Atom counts and free geometric parameters of an icosahedral C60 cage

PROBLEM

A model C60 molecule has the point group Ih, of order 120, and its 60 atoms are all equivalent. Each atom lies in a mirror plane, strictly between a fivefold axis and an adjacent twofold axis. The atoms around each fivefold axis form a regular pentagon of edge p, and links of length q join neighbouring pentagons. The assumed lengths are p = 1.45 Å and q = 1.40 Å.

(a) Find the site group of an atom and the number of free geometric parameters.
(b) Find all ways in which Ih admits 60 atoms of one element when their equivalence is not required. Decide whether it admits 58 or 59 atoms.
(c) Find the position of one atom and its distance R from the centre.

Conventions: G is a finite point group that fixes the origin. The stabiliser, or site group, Gₓ contains the operations of G that leave the point x in place. Fix(Gₓ) is the space of vectors that Gₓ leaves unchanged. Free parameters are independent infinitesimal displacements that preserve G, counted modulo rigid motions.

RESULTS

Orbit size: |Gx| = |G|/|Gₓ|, where Gx on the left is the orbit of x.
Conjugacy: the stabiliser of gx is g Gₓ g⁻¹.
Atom count: the number of atoms of each element is a sum of indices |G|/|Gₓ|, one for each orbit.
Free parameters: f = Σ dim Fix(Gₓ) − t − r. The sum has one term for each orbit, and t and r are the numbers of independent G-invariant translations and infinitesimal rotations. The atoms must not all lie on one line.

Answers:
(a) The site group is Cs, and f = 2.
(b) There are four ways: one orbit of 60, two of 30, three of 20, or five of 12. Neither 58 nor 59 atoms are possible.
(c) R = ½ √[φ²(2p + q)² + q²] = 3.55 Å, with φ = (1 + √5)/2.

PROOF OF THE GENERAL RESULTS

Orbit size. Two operations g and k send x to the same point exactly when g⁻¹k leaves x in place, that is, when k lies in the coset gGₓ. The points of the orbit therefore correspond one to one to the cosets of Gₓ, and there are |G|/|Gₓ| of these.

Conjugacy. The condition k(gx) = gx is equivalent to (g⁻¹kg)x = x. Hence k leaves gx in place exactly when k lies in g Gₓ g⁻¹.

Atom count. Symmetry operations map atoms to atoms of the same element, so the atoms of one element form complete orbits.

Free parameters. A displacement field u preserves G when u(gx) = g u(x) for every g in G and every atom x. Taking g in Gₓ shows that u(x) lies in Fix(Gₓ). Conversely, any v in Fix(Gₓ) defines a field on the whole orbit by u(gx) = gv. This is unambiguous, because ghv = gv for h in Gₓ. Each orbit thus contributes dim Fix(Gₓ).

Rigid motions have the form u(x) = T + ω × x. Since the atoms are not all on one line, different pairs (T, ω) give different fields. From g(ω × x) = det(g) (gω) × (gx), the field preserves G exactly when gT = T and det(g) gω = ω for all g. These two conditions are independent of each other, so t + r dimensions are removed.

SOLUTION

(a) Site group and parameters

An n-fold axis of Ih, with n = 5, 3 or 2, lies in n mirror planes. A point on it, away from the centre, has the site group Cnv of order 2n. A point off all axes has no rotation but the identity in its site group. An improper operation that leaves a nonzero point in place is a reflection, and two different reflections would multiply to a nontrivial rotation. The site group is then Cs or C1. This gives the complete list:

Centre, Ih: orbit size 1, fixed dimension 0
C5v: orbit size 12, fixed dimension 1
C3v: orbit size 20, fixed dimension 1
C2v: orbit size 30, fixed dimension 1
Cs: orbit size 60, fixed dimension 2
C1: orbit size 120, fixed dimension 3

One orbit of 60 atoms requires |Gₓ| = 120/60 = 2, hence Cs. Its fixed space is the mirror plane, of dimension 2.

An invariant translation vector would have to lie along every rotation axis, so t = 0. For proper rotations the condition on ω is the same, so r = 0. Therefore f = 2 − 0 − 0 = 2.

The trace of the projector onto G-preserving displacements gives the same number. The identity contributes 3 × 60. Each atom lies in one mirror plane, and each such pair of atom and reflection contributes 1, the trace of a reflection. The dimension is (3 × 60 + 60)/120 = 2.

(b) Allowed counts

The centre can hold at most one atom. Orbits on the other sites can be repeated at different positions. With e equal to 0 or 1 and the other coefficients nonnegative integers,

N = e + 12a + 20b + 30c + 60d + 120k.

For N = 60, e = 0 because all the other orbit sizes are even, and k = 0 by size. If d = 1, nothing remains. If d = 0, divisibility by 4 makes c even:

c = 2 leaves no further atoms.
c = 0 gives 3a + 5b = 15, whose solutions are (a, b) = (5, 0) and (0, 3).

These are the four ways stated. Their free parameters number 2 for the single Cs orbit, 2 for two C2v orbits, 3 for three C3v orbits and 5 for five C5v orbits. The count 60 by itself therefore does not establish that the atoms are equivalent.

For N = 58, evenness gives e = 0. Since N is not divisible by 4, c is odd, and its size leaves c = 1. Then 3a + 5b = 7, which has no solution in nonnegative integers. For N = 59, oddness requires an atom at the centre and leaves the impossible count 58.

(c) Position and radius

Choose axes so that the fivefold directions include

u₁ = (0, 1, φ), u₂ = (0, −1, φ), u₃ = (φ, 0, 1).

With φ² = φ + 1, each pair of these points is a distance 2 apart. The rotation by 2π/5 about u₁ that carries u₂ to u₃ belongs to Ih. The z axis is twofold, and x = 0 is a mirror plane.

An atom between the directions u₁ and z has the position A = αu₁ + βu₂, where α > β > 0 are lengths. Its pentagon neighbour is B = αu₁ + βu₃, and its partner across the twofold axis is A′ = βu₁ + αu₂. The distances are

p = |B − A| = β|u₃ − u₂| = 2β,
q = |A′ − A| = (α − β)|u₂ − u₁| = 2(α − β).

Hence β = p/2 and α = (p + q)/2. Substitution gives A = (0, y, z) with

y = α − β = q/2 = 1.40 Å / 2 = 0.700 Å,
z = φ(α + β) = φ(2p + q)/2 = 1.618 × (2 × 1.45 Å + 1.40 Å)/2 = 3.48 Å.

The distance from the centre follows from R² = y² + z²:

R = √[(0.700 Å)² + (3.48 Å)²] = 3.55 Å.

The two lengths p and q fix both coordinates, so they can serve as the two free parameters. The bond angles add none. The pentagon angle is 3π/5. The angle between a link and an adjacent pentagon edge has cosine (u₂ − u₁)·(u₃ − u₂)/4 = −1/2, so it is 2π/3 for every positive p and q.

The radius R rises more steeply with the pentagon edge p than with the link length q. One curve varies p at fixed q = 1.40 Å, the other varies q at fixed p = 1.45 Å. The horizontal line marks R = 3.55 Å, which the curves reach at the assumed value of the length being varied.

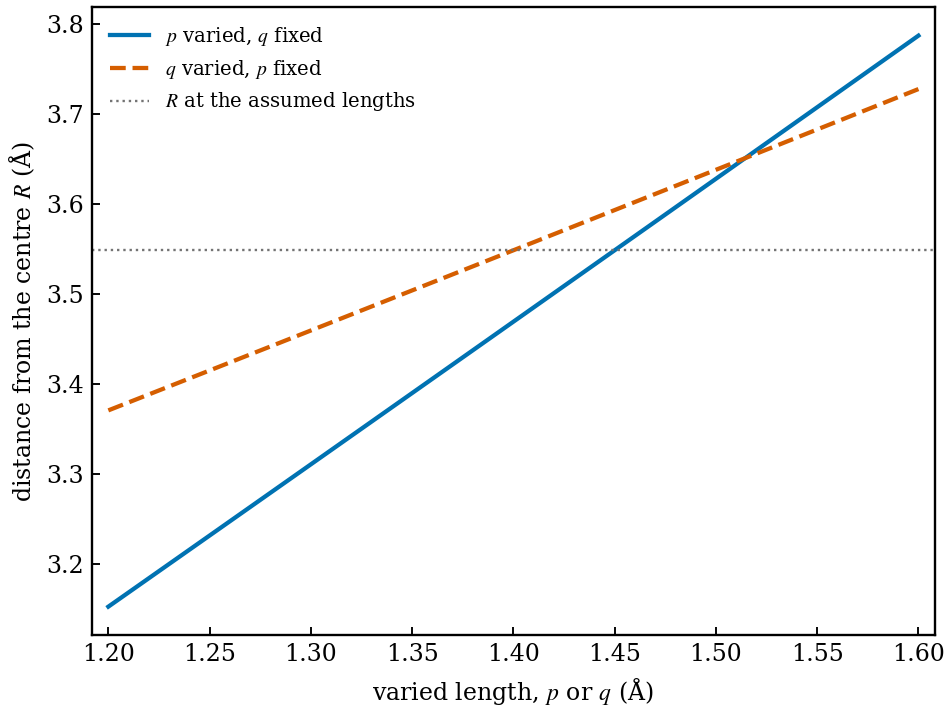

